Generalised Kohn theorem and harmonic potential theorem

1. Premises and conventions

Take N identical nonrelativistic particles of mass m and charge q, with positions r_j and canonical momenta p_j = −iħ∇_j. Units are SI. A prime denotes d/dt. The indices α, β, γ are Cartesian and are summed when repeated.

(P1) Each particle moves in the static parabolic potential (m/2) r·Kr, with K a real symmetric matrix.

(P2) The magnetic field B = B e_z is uniform and static. The z axis is oriented so that the cyclotron frequency ω_c = qB/m is non-negative. The gauge is A(r) = ½ B × r.

(P3) The interaction U(r_1, …, r_N) is a time-independent function of the positions, symmetric under particle exchange and unchanged by a common shift v:

U(r_1 + v, …, r_N + v) = U(r_1, …, r_N).

It may act on spins, and it includes any spin Zeeman energy in the uniform field.

(P4) From t = 0 on, each particle feels the same prescribed force F(t), independent of position. For an electric field in the dipole approximation, F = qE(t).

(P5) The Hamiltonian is self-adjoint, and the states lie in the domains of the operators applied to them.

With the kinetic momenta π_j = p_j − qA(r_j), the Hamiltonian is

H(t) = H_0 − F(t)·Σ_j r_j,
H_0 = Σ_j [π_j²/(2m) + (m/2) r_j·Kr_j] + U.   (1)

The vector potential is linear in its argument, and the triple product changes sign when two factors are exchanged. Hence

A(r + v) = A(r) + A(v),   v·A(r) = −r·A(v).   (2)

The canonical commutators and ∇ × A = B give

[r_jα, π_kβ] = iħ δ_jk δ_αβ,   [π_jα, π_kβ] = iħq δ_jk ε_αβγ B_γ.   (3)

2. The closed Heisenberg equation

Define the total mass, the centre of mass and the total momenta:

M = Nm,   R = (1/N) Σ_j r_j = (X, Y, Z),
P = Σ_j p_j,   Π = Σ_j π_j = P − NqA(R).

The last equality uses the linearity of A. R and P are canonically conjugate: [R_α, P_β] = iħ δ_αβ.

In the Heisenberg picture an operator O without explicit time dependence obeys O′ = (i/ħ)[H, O]. Three commutators follow from (3), the last for any function W of the positions:

(i/ħ)[π_j²/(2m), r_j] = π_j/m,
(i/ħ)[π_j²/(2m), π_j] = (q/m) π_j × B,
(i/ħ)[W, π_j] = −∇_j W.

In the second, B is a constant and commutes with π_j, so the two orderings of the product are equal. The equations of motion of particle j are then

r_j′ = π_j/m,
π_j′ = ω_c π_j × e_z − mKr_j − ∇_j U + F.   (4)

They are coupled through ∇_j U. Differentiate (P3) with respect to v at v = 0:

Σ_j ∇_j U = 0.   (5)

Now sum (4) over j. The interaction drops out by (5). The other operator terms are linear, with the same coefficients for every particle, so their sums contain R and Π alone:

R′ = Π/M,   Π′ = ω_c Π × e_z − MKR + NF.

Eliminate Π and divide by M:

R″ = ω_c R′ × e_z − KR + F(t)/m.   (6)

This operator equation is closed. It contains neither N nor U, and it has the form of Newton's equation for one particle. Since it is linear, ⟨R⟩ obeys the same equation in every state.

3. Separation of the Hamiltonian

Introduce the internal variables

s_j = r_j − R,   κ_j = π_j − Π/N,   with Σ_j s_j = 0 and Σ_j κ_j = 0.

Insert them in the quadratic sums of (1). The cross terms are proportional to Σ_j s_j or Σ_j κ_j and vanish:

Σ_j π_j² = Π²/N + Σ_j κ_j²,
Σ_j r_j·Kr_j = N R·KR + Σ_j s_j·Ks_j.

By (P3) with v = −R, U depends on the positions through the s_j. Therefore

H(t) = H_cm − N F(t)·R + H_int,
H_cm = Π²/(2M) + (M/2) R·KR,
H_int = Σ_j [κ_j²/(2m) + (m/2) s_j·Ks_j] + U(s_1, …, s_N).   (7)

Positions commute with one another, so [R_α, s_jβ] = 0. The other mixed commutators follow from (3):

[R_α, κ_jβ] = iħ δ_αβ (1/N − 1/N) = 0,
[s_jα, Π_β] = iħ δ_αβ (1 − 1) = 0,
[Π_α, κ_jβ] = iħq ε_αβγ B_γ (1 − N/N) = 0.

So H_int commutes with R and Π, and hence with H(t). The internal energy is conserved for every F(t).

In coordinates made of R and N − 1 independent relative vectors, the Hilbert space is a product of a centre-of-mass factor and an internal factor, which also carries the spins. A permutation of particles leaves R unchanged. Bose or Fermi symmetry therefore restricts the internal factor and leaves the centre-of-mass factor free.

4. Frequencies of the centre of mass

Add one premise for this section and the next.

(P6) The trap confines in all directions and is symmetric about the magnetic field: K = diag(ω_0², ω_0², ω_z²), with ω_0 > 0 and ω_z > 0.

The z component of (6) is an oscillator of frequency ω_z. The transverse components are

X″ = ω_c Y′ − ω_0² X + F_x/m,
Y″ = −ω_c X′ − ω_0² Y + F_y/m.

For ζ = X + iY they combine into

ζ″ + iω_c ζ′ + ω_0² ζ = (F_x + iF_y)/m.   (8)

Set F = 0 and try ζ ∝ exp(−iωt). This gives ω² − ω_c ω − ω_0² = 0, with roots ω = ω_+ and ω = −ω_−, where

ω_± = Ω ± ω_c/2,   Ω = √(ω_0² + ω_c²/4).   (9)

Both ω_+ and ω_− are positive, and

ω_+ − ω_− = ω_c,   (ω_+ + ω_−)/2 = Ω,   ω_+ ω_− = ω_0².

Seen from the positive z axis, the ω_+ mode turns clockwise and the ω_− mode anticlockwise.

To find the levels, write out the kinetic momentum:

Π_x = P_x + Mω_c Y/2,   Π_y = P_y − Mω_c X/2,   Π_z = P_z.

With L_z = XP_y − YP_x, the transverse part of H_cm becomes

H_⊥ = (P_x² + P_y²)/(2M) + (M/2) Ω² (X² + Y²) − (ω_c/2) L_z.

Define the lowering operators

a_x = √(MΩ/(2ħ)) [X + iP_x/(MΩ)],
a_y = √(MΩ/(2ħ)) [Y + iP_y/(MΩ)],
a_z = √(Mω_z/(2ħ)) [Z + iP_z/(Mω_z)],
a_± = (a_x ± i a_y)/√2.

For the three modes λ = +, −, z one has [a_λ, a_λ†] = 1, and operators of different modes commute. Put n_λ = a_λ†a_λ. The first two terms of H_⊥ are an isotropic oscillator, equal to ħΩ(n_+ + n_− + 1). The angular momentum is

L_z = iħ(a_x a_y† − a_x† a_y) = ħ(n_− − n_+).

Collect the coefficients of n_+ and n_− and add the axial oscillator:

H_0 = Σ_λ ħω_λ (n_λ + ½) + H_int.   (10)

It follows that [H_0, a_λ†] = ħω_λ a_λ†. Applied to any eigenstate of the interacting system, a_λ† produces another eigenstate, higher in energy by ħω_λ. Every internal level thus carries the same three ladders.

5. Absorption: the generalised Kohn theorem

Invert the definitions of the lowering operators:

X = √(ħ/(4MΩ)) (a_+ + a_− + a_+† + a_−†),
Y = √(ħ/(4MΩ)) (−i a_+ + i a_− + i a_+† − i a_−†),
Z = √(ħ/(2Mω_z)) (a_z + a_z†).

The coupling to the force becomes

−N F·R = −ħ Σ_λ (g_λ a_λ† + g_λ* a_λ),
g_± = N (F_x ± iF_y)/√(4ħMΩ),   g_z = N F_z/√(2ħMω_z).   (11)

It changes one n_λ by one unit and acts as the identity on the internal factor. This is the selection rule for a uniform force.

The energy transfer can be found to all orders in F. From (10) and (11),

a_λ′ = −iω_λ a_λ + i g_λ(t).

Multiply by exp(iω_λ t) and integrate:

a_λ(t) = exp(−iω_λ t) [a_λ(0) + χ_λ(t)],
χ_λ(t) = i ∫_0^t g_λ(τ) exp(iω_λ τ) dτ.   (12)

Here χ_λ is a number, not an operator. Let the force act during 0 ≤ t ≤ T, and let the initial density operator commute with H_0, as it does for an eigenstate or a thermal state. Then the initial expectation value of [a_λ, H_0] = ħω_λ a_λ vanishes, so ⟨a_λ(0)⟩ = 0. The cross terms in ⟨a_λ†a_λ⟩ drop out:

⟨n_λ(T)⟩ = ⟨n_λ(0)⟩ + |χ_λ(T)|².

Since H_int is conserved, the absorbed energy is ΔE = Σ_λ ħω_λ |χ_λ(T)|². Define the Fourier amplitude of the pulse,

G(ω) = ∫_0^T F(τ) exp(iωτ) dτ.

Insert (11) and use N²/M = N/m:

ΔE = (N/(2m)) [ f_+ |G_x(ω_+) + iG_y(ω_+)|² + f_− |G_x(ω_−) − iG_y(ω_−)|² + |G_z(ω_z)|² ],

f_± = ω_±/(ω_+ + ω_−),   f_+ + f_− = 1.   (13)

Consequences of (13):

(a) For a monochromatic force of frequency ω > 0, G(ω_λ) consists of integrals of exp[i(ω_λ ± ω)τ]. Off resonance their moduli are at most 2/|ω_λ ± ω|, whatever T is, so the mean power ΔE/T tends to zero for long pulses. Sustained absorption occurs only at ω_+ and ω_− for a transverse force and at ω_z for an axial force. These frequencies are independent of N and U. This is the generalised Kohn theorem.

(b) The energy absorbed per particle is independent of N, of U, of the statistics and of the initial stationary state, hence also of the temperature.

(c) A force polarised along x drives the two transverse lines with weights f_+ and f_−. A clockwise circular force, F_x + iF_y ∝ exp(−iωt), is resonant with the ω_+ line and not with the ω_− line. An anticlockwise force does the reverse.

(d) For ω_0 → 0 at fixed ω_c > 0, one has ω_+ → ω_c and f_+ → 1: the whole transverse weight lies at the cyclotron frequency, which is Kohn's theorem. For B = 0 the two transverse lines coincide at ω_0.

6. Rigid translation: the harmonic potential theorem

Return to a general symmetric K and work in the Schrödinger picture. Let ξ(t) be a real trajectory and S(t) a real function, both still to be chosen. Put

u_j = r_j − ξ,   η = mξ′ + qA(ξ),

and write the wave function, with spin labels suppressed, as

Ψ(r_1, …, r_N, t) = exp(iθ) Φ(u_1, …, u_N, t),
ħθ = η·Σ_j u_j + NS.   (14)

This map from Φ to Ψ is unitary and preserves the exchange symmetry. In the next three steps, p_j, π_j and H_0 acting on Φ are built from the variables u_j.

Step 1: time derivative. At fixed r_j one has u_j′ = −ξ′. Differentiating the phase and the arguments of Φ gives

iħ ∂Ψ/∂t = exp(iθ) [ iħ ∂/∂t + Σ_j (ξ′·p_j − η′·u_j + η·ξ′ − S′) ] Φ,   (15)

where ∂/∂t on the right is taken at fixed u_j.

Step 2: Hamiltonian. The phase adds η to each canonical momentum, and A(r_j) = A(u_j) + A(ξ). Each kinetic momentum therefore becomes π_j + η − qA(ξ) = π_j + mξ′. The interaction keeps its form by (P3). Expanding the kinetic and trap energies,

H(t)Ψ = exp(iθ) [ H_0 + Σ_j (ξ′·π_j + m u_j·Kξ − F·u_j + (m/2) ξ′² + (m/2) ξ·Kξ − F·ξ) ] Φ.   (16)

By (2), ξ′·π_j = ξ′·p_j + q u_j·A(ξ′).

Step 3: comparison. The terms ξ′·p_j are the same in (15) and (16). The terms linear in u_j agree if

−η′ = qA(ξ′) + mKξ − F.

Since η′ = mξ″ + qA(ξ′) and 2qA(ξ′) = −mω_c ξ′ × e_z, this condition is

ξ″ = ω_c ξ′ × e_z − Kξ + F/m,   (17)

the classical form of (6). The terms free of operators agree if

S′ = (m/2) ξ′² + qA(ξ)·ξ′ − (m/2) ξ·Kξ + F·ξ.   (18)

So S is the classical action of one particle along ξ. With (17) and (18), the driven equation iħ ∂Ψ/∂t = H(t)Ψ is equivalent to the undriven equation iħ ∂Φ/∂t = H_0 Φ.

Choose ξ(0) = 0, ξ′(0) = 0 and S(0) = 0. Then Ψ and Φ coincide at t = 0. The driven state is the freely evolving state, shifted by ξ(t) and multiplied by the phase in (14), which together raise each kinetic momentum by mξ′. This is the harmonic potential theorem.

If the initial state Φ_0 is an eigenstate of H_0, then Φ changes by an overall phase, and

|Ψ(r_1, …, r_N, t)|² = |Φ_0(r_1 − ξ, …, r_N − ξ)|².   (19)

The density and all position correlations move rigidly along ξ(t). The same ξ serves for every initial state, so the conclusion extends to mixtures of eigenstates.

For a stationary initial state, (P6) gives ⟨R⟩ = 0 and ⟨Π⟩ = 0 in the undriven motion, because both are linear in the a_λ and a_λ†. The terms linear in the shift then have zero mean, and the energy gained is

ΔE = (M/2) [ξ′(T)² + ξ(T)·Kξ(T)].   (20)

This is a second expression for (13).

Range of validity: the closed equation (6), the separation (7) and the translation (14), (17), (18) rest on (P1)–(P5). The frequencies (9) need (P6) as well, and the energies (13) and (20) need a stationary initial state in addition. No step restricts N, the strength of U or the size of F.

7. Illustration: a string of three Ca⁺ ions

Take N = 3 ions of charge q = e and mass m = 39.96 amu. The trap is a model: a static parabola of the form (P6) with assumed frequencies ω_0/2π = 2 MHz and ω_z/2π = 0.5 MHz. A field B = 1 T points along the string. All numbers below belong to this model. The Coulomb interaction

U = Σ_(i<j) q²/(4πε_0 |r_i − r_j|)

satisfies (P3). The cyclotron frequency is ω_c/2π = 384.3 kHz, and (9) and (13) give

ω_+/2π = 2201.4 kHz,   f_+ = 0.548,
ω_−/2π = 1817.1 kHz,   f_− = 0.452.

To place these lines among the other vibrations, expand the potential energy to second order about the linear configuration z = −d, 0, d. Force balance on an outer ion reads

mω_z² d = (q²/(4πε_0)) [1/d² + 1/(2d)²].

With ℓ³ = q²/(4πε_0 mω_z²) this gives d³ = (5/4)ℓ³, or d = 7.61 μm.

For a pair at distance D with relative displacement (δ_⊥, δ_z), the second-order part of the inverse distance is (2δ_z² − δ_⊥²)/(2D³). The weights (ℓ/D)³ are 0.8 for neighbours and 0.1 for the outer pair. The stiffness matrices per unit mass are therefore ω_z²(1 + 2C) along the axis and ω_0² − ω_z²C across it, where C has the rows

(0.9, -0.8, -0.1),   (-0.8, 1.6, -0.8),   (-0.1, -0.8, 0.9).

Its eigenvectors are (1, 1, 1), (1, 0, −1) and (1, −2, 1), with eigenvalues μ = 0, 1 and 2.4. The string is stable because ω_0² > 2.4 ω_z². The Lorentz force acts alike on all ions, so each eigenvector obeys the undriven form of (8) with ω_0² replaced by ω_0² − μω_z². The frequencies are

axial: ω_z √(1 + 2μ),
transverse: √(ω_0² − μω_z² + ω_c²/4) ± ω_c/2.

Divided by 2π, in kHz:

Pattern | μ | axial | upper transverse | lower transverse
(1, 1, 1) | 0 | 500.0 | 2201.4 | 1817.1
(1, 0, −1) | 1 | 866.0 | 2138.1 | 1753.9
(1, −2, 1) | 2.4 | 1204.2 | 2046.0 | 1661.7

The first row is the centre-of-mass motion. By (10) it holds for the full Coulomb interaction and for any number of ions. The other two rows rest on the second-order expansion. Their patterns sum to zero, so a uniform force does not couple to them, as (7) requires.

Each pattern splits into an upper and a lower branch, separated by the same ω_c, when the transverse frequencies are plotted against B at fixed ω_0/2π = 2 MHz and ω_z/2π = 0.5 MHz. The centre-of-mass branches ω_± start from ω_0 and are the only ones that absorb energy from a uniform force. The Coulomb interaction lowers the branches of the other two patterns, but leaves ω_± where they would be for a single ion.

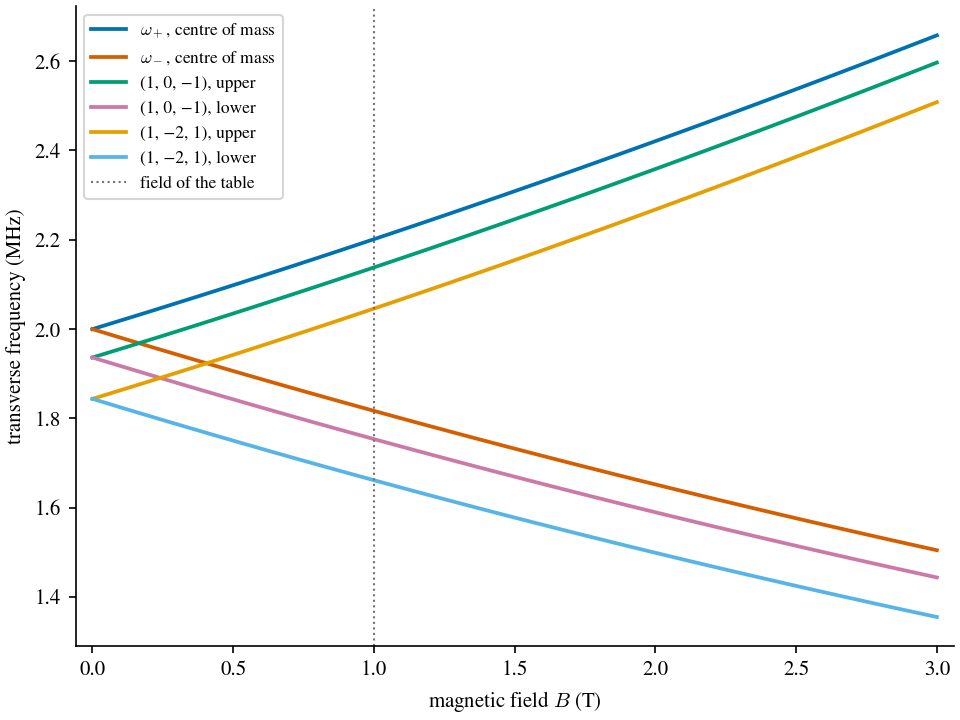

Now start in the ground state and apply the resonant axial force F_z = qE_0 sin(ω_z t), with E_0 = 0.01 V/m, for 20 periods, so that T = 0.0400 ms. The solution of (17) that starts from rest at the origin is

ξ_z(t) = (qE_0/(2mω_z²)) [sin(ω_z t) − ω_z t cos(ω_z t)].

At the end of the pulse ξ_z′ = 0 and ξ_z = −qE_0 T/(2mω_z), a displacement of magnitude 154 nm. This is 16.7 times the ground-state width of the centre of mass, √(ħ/(2Mω_z)) = 9.18 nm. By (19), that width and the distribution of the ion spacings are unchanged.

The Fourier amplitude of the pulse is G_z(ω_z) = iqE_0 T/2. Equations (13) and (20) both give

ΔE = N (qE_0 T)²/(8m) = 1.45 × 10⁻⁷ eV.

This is a mean of 70.1 quanta ħω_z in the axial centre-of-mass mode, with no change in the internal energy of the string.